# Screening length with partially ionised dopants

A potential in a doped semiconductor shifts the free-carrier density and also the charge state of dopants that are partly neutral. Both shifts screen. For nondegenerate n-type material with donor density $N_D$, ionised compensating acceptors $N_A$ and electron density $n$, the problems below derive

$$L^2=\frac{\varepsilon kT}{e^2n'},\qquad n'=n+(n+N_A)\left(1-\frac{n+N_A}{N_D}\right),$$

then exchange the roles of donors and acceptors and apply the result to a model of aluminium-doped 4H-SiC.

**Conventions and premises**

- $e>0$ is the elementary charge, $\phi$ the electrostatic potential, and $u=e\phi/kT$. Electron energies shift by $-e\phi$.
- $\phi$ varies along one axis $x$, which is a principal axis of the permittivity. $\varepsilon$ is the absolute permittivity along that axis.
- The state is static and in thermal equilibrium, so the Fermi level $E_F$ is constant in space and dopant occupation follows the potential.
- Dopants are immobile, uniform in density and treated as a continuous charge. The majority dopant has a single level, which moves rigidly with the band edges.
- Compensating dopants are all ionised. Minority carriers are left out of the charge density; Problem 6 checks this for the model.
- Densities without an argument, such as $n$ and $p$, are those at $\phi=0$, where the material is neutral.

## Problem 1: How does donor charge depend on the electron density?

A donor is either ionised (statistical weight 1) or holds one electron at energy $E_D$ in one of $g_D$ equivalent states. Express the ionised density $N_D^+$ through $n$, and find its derivative with respect to $u$ at $u=0$.

### Solution

Relative to the ionised state, the neutral state has the weight $g_D\,e^{(E_F-E_D)/kT}$. The ionised fraction is therefore

$$f=\frac{N_D^+}{N_D}=\frac{1}{1+g_D\,e^{(E_F-E_D)/kT}}.$$

For nondegenerate electrons, $n=N_C\,e^{(E_F-E_C)/kT}$, where $N_C$ is the effective density of states and $E_C$ the band edge. Eliminating $E_F$ gives

$$f=\frac{1}{1+n/n_1},\qquad n_1=\frac{N_C}{g_D}\,e^{-(E_C-E_D)/kT}.$$

A potential lowers $E_C$ and $E_D$ together by $e\phi$. Their difference, and with it $n_1$, stays fixed, while the electron density becomes $n\,e^{u}$. Hence

$$N_D^+(u)=\frac{N_D}{1+(n/n_1)e^{u}},\qquad
\left.\frac{dN_D^+}{du}\right|_{0}=-N_D\frac{n/n_1}{(1+n/n_1)^2}=-N_D\,f(1-f).$$

The last step uses $1-f=(n/n_1)/(1+n/n_1)$. A positive potential draws electrons onto donors and so reduces the positive charge. The response vanishes when all donors are ionised ($f=1$) or all are neutral ($f=0$).

## Problem 2: What is the linear screening length?

Write the charge density to first order in $\phi$, eliminate $f$ with the neutrality condition, and find $L$.

### Solution

The charge density is

$$\rho(u)=e\left[N_D^+(u)-N_A-n\,e^{u}\right].$$

It vanishes at $u=0$, so that

$$N_D^+(0)=n+N_A,\qquad f=\frac{n+N_A}{N_D}.$$

For $|u|\ll1$ the first-order term is

$$\rho=-e\left[n+N_Df(1-f)\right]u=-\frac{e^2n'}{kT}\,\phi .$$

Inserting $f$ turns the bracket into

$$n'=n+(n+N_A)\left(1-\frac{n+N_A}{N_D}\right).$$

Poisson's equation $\varepsilon\,\phi''=-\rho$ then reads

$$\phi''=\frac{\phi}{L^2},\qquad L^2=\frac{\varepsilon kT}{e^2n'}.$$

The binding energy and $g_D$ have dropped out: at given $n$, $N_A$ and $N_D$, neutrality already fixes the ionised fraction.

If the donor charges were held at their values for $\phi=0$, only the electron term would respond. The length would then be $L_{\text{free}}=\sqrt{\varepsilon kT/(e^2n)}$, and

$$\frac{L}{L_{\text{free}}}=\sqrt{\frac{n}{n'}}\le 1 .$$

## Problem 3: Where does the screening charge sit?

The material fills $x>0$, and a small potential $\phi_0$ is held at $x=0$. Find the screening charge per area and the share of it that sits on donors. Then examine $n'$ for full ionisation, for no compensation, and for $n\ll N_A$.

### Solution

The solution that decays into the material is $\phi=\phi_0e^{-x/L}$. Its charge per area is

$$\int_0^\infty\rho\,dx=-\frac{\varepsilon}{L^2}\int_0^\infty\phi\,dx=-\frac{\varepsilon\phi_0}{L}.$$

Electrons and donors contribute in the ratio $n:(n'-n)$ at every $x$. The donor share is therefore $1-n/n'$.

**Full ionisation.** With $n+N_A=N_D$ the second term of $n'$ vanishes and $n'=n$.

**No compensation.** With $N_A=0$,

$$n'=n\left(2-\frac{n}{N_D}\right).$$

Since $0<n<N_D$ for partial ionisation, $n'$ lies between $n$ and $2n$, and $L$ lies between $L_{\text{free}}/\sqrt2$ and $L_{\text{free}}$. The value $2n$ is approached for $n\ll N_D$, where donors and electrons carry equal shares.

**Strong compensation.** For $0<N_A<N_D$, expanding the product gives

$$\frac{n'}{N_A(1-N_A/N_D)}=1+\frac{2n}{N_A}-\frac{n^2}{N_A(N_D-N_A)}.$$

Because $n\le N_D-N_A$, the last term is at most $n/N_A$ in size. The right side thus tends to 1 for $n\ll N_A$, and

$$n'\approx N_A\left(1-\frac{N_A}{N_D}\right).$$

In this limit $n'$ no longer depends on the electron density.

## Problem 4: What changes in p-type material?

Now acceptors $N_A$ are the partly ionised majority dopant, donors $N_D$ are fully ionised compensators, and $p$ is the hole density. Derive the screening length, keeping track of the signs.

### Solution

An acceptor is negative (weight 1) or neutral with a bound hole in one of $g_A$ equivalent states. The ratio of neutral to ionised acceptors is $g_A\,e^{(E_A-E_F)/kT}$. With $p=N_V\,e^{(E_V-E_F)/kT}$ this becomes $p/p_1$, where

$$p_1=\frac{N_V}{g_A}\,e^{-(E_A-E_V)/kT}.$$

A positive potential repels holes, so their density is $p\,e^{-u}$, and

$$\rho(u)=e\left[p\,e^{-u}+N_D-\frac{N_A}{1+(p/p_1)e^{-u}}\right].$$

Let $f=1/(1+p/p_1)$ be the ionised acceptor fraction at $u=0$. The derivative is

$$\left.\frac{d\rho}{du}\right|_0=-e\left[p+N_Af(1-f)\right].$$

Both terms have the screening sign: fewer holes and more negative acceptors both add negative charge. Neutrality gives $f=(p+N_D)/N_A$, and therefore

$$L^2=\frac{\varepsilon kT}{e^2p'},\qquad p'=p+(p+N_D)\left(1-\frac{p+N_D}{N_A}\right).$$

This is the n-type result with $n\to p$ and $N_D\leftrightarrow N_A$.

## Problem 5: What is the hole density?

Find $p$ from $N_A$, $N_D$ and $p_1$ for $N_A>N_D$.

### Solution

Neutrality reads

$$p+N_D=\frac{N_A\,p_1}{p_1+p}.$$

Multiplying by $p_1+p$ gives

$$p^2+(p_1+N_D)\,p-p_1(N_A-N_D)=0 .$$

The product of the two roots is $-p_1(N_A-N_D)<0$, so exactly one root is positive:

$$p=\frac{-(p_1+N_D)+\sqrt{(p_1+N_D)^2+4p_1(N_A-N_D)}}{2}.$$

## Problem 6: Aluminium-doped 4H-SiC

Take $T$ = 300 K and an aluminium acceptor density $N_A$ = 10¹⁸ cm$^{-3}$. Compare two densities of compensating donors: $N_D$ = 10¹⁶ cm$^{-3}$ (case A) and 2 × 10¹⁷ cm$^{-3}$ (case B).

The model uses these assumed parameters:

- acceptor binding energy $E_A-E_V$ = 0.2 eV
- acceptor degeneracy $g_A$ = 4
- effective densities of states $N_V$ = 2.5 × 10¹⁹ cm$^{-3}$ and $N_C$ = 2 × 10¹⁹ cm$^{-3}$
- relative permittivity 10 along $x$

The band gap is $E_g$ = 3.26 eV (compiled value, Deguchi 2016), taken as the gap of the model at the stated temperature. Find $p$, $p'$ and $L$, and check the premises on carriers.

### Solution

The acceptor parameters give $p_1$ = 2.73 × 10¹⁵ cm$^{-3}$. The root from Problem 5 and the formulas from Problem 4 then yield:

| Quantity | Case A | Case B |
|---|---|---|
| $p$ (cm$^{-3}$) | 4.60 × 10¹⁶ | 1.03 × 10¹⁶ |
| Ionised fraction $f$ | 0.0560 | 0.210 |
| $p'$ (cm$^{-3}$) | 9.89 × 10¹⁶ | 1.76 × 10¹⁷ |
| $L$ (nm) | 12.0 | 9.00 |
| $L_{\text{free}}$, holes alone (nm) | 17.6 | 37.3 |
| Acceptor share $1-p/p'$ | 0.535 | 0.942 |

From A to B the hole density falls, yet the screening length becomes shorter. The added donors raise the acceptor term $p'-p$ by more than the hole term drops. A calculation with holes alone predicts the opposite trend, because $L_{\text{free}}$ grows as $p$ falls.

The screening length is plotted against the compensating donor density $N_D$, both in full ($L$) and for holes alone ($L_{\text{free}}$), with $N_A$ = 10¹⁸ cm$^{-3}$, $T$ = 300 K and the other model parameters held fixed. While $L_{\text{free}}$ rises throughout, $L$ is nearly constant at low $N_D$, then falls to a minimum near $N_D=N_A/2$ and rises again as $N_D$ approaches $N_A$.

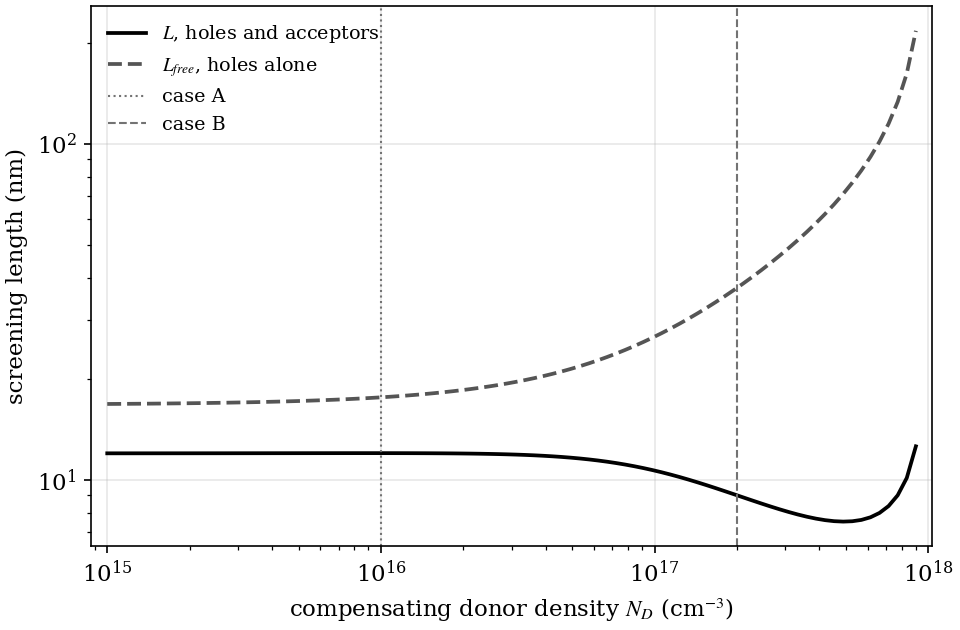

**Nondegenerate holes.** The ratio $p/N_V=e^{-(E_F-E_V)/kT}$ is 0.00184 in case A and 4.10 × 10⁻⁴ in case B. Both are below 1/100, so the Fermi level lies several $kT$ above the valence band edge.

**Minority electrons.** For nondegenerate carriers $np=N_CN_V\,e^{-E_g/kT}$. In case B this gives $n/p$ = 8.16 × 10⁻⁴⁹. In case A the ratio is smaller still, since it varies as $1/p^2$. The electrons can be dropped from the charge density of the model.

These lengths belong to the model, since they rest on its assumed parameters.

## Problem 7: How far does the linear result carry?

In case B, a potential of magnitude 20 mV is held at $x=0$. Compare the field there with the linear value $|\phi_0|/L$ for both signs, using the full $\rho(u)$ of Problem 4.

### Solution

Multiply $\varepsilon\phi''=-\rho$ by $\phi'$ and integrate from deep in the material, where $\phi$ and $\phi'$ vanish, to $x=0$:

$$\frac{\varepsilon}{2}\,\phi'(0)^2=-\int_0^{\phi_0}\rho\,d\phi=-\frac{kT}{e}\int_0^{u_0}\rho\,du,\qquad u_0=\frac{e\phi_0}{kT}.$$

With $r=p/p_1$, the acceptor term integrates through

$$\int_0^{u_0}\frac{du}{1+r\,e^{-u}}=\ln\frac{e^{u_0}+r}{1+r}.$$

The surface field therefore satisfies

$$\phi'(0)^2=\frac{2kT}{\varepsilon}\left[N_A\ln\frac{e^{u_0}+r}{1+r}-N_Du_0-p\left(1-e^{-u_0}\right)\right].$$

To second order in $u_0$ the bracket equals $p'u_0^2/2$, which returns $|\phi'(0)|=|\phi_0|/L$.

Here $|u_0|$ = 0.774. The surface fields are:

| Calculation | Field magnitude (V/m) | Ratio to linear value |
|---|---|---|
| Linear, either sign | 2.22 × 10⁶ | 1 |
| Full, $\phi_0>0$ | 2.36 × 10⁶ | 1.06 |
| Full, $\phi_0<0$ | 2.09 × 10⁶ | 0.939 |

For both signs the linear field is within a tenth of the full one. The positive potential gives the larger field: it ionises further acceptors, of which most are still neutral in case B, and this strengthens the screening. The negative potential neutralises acceptors and weakens it.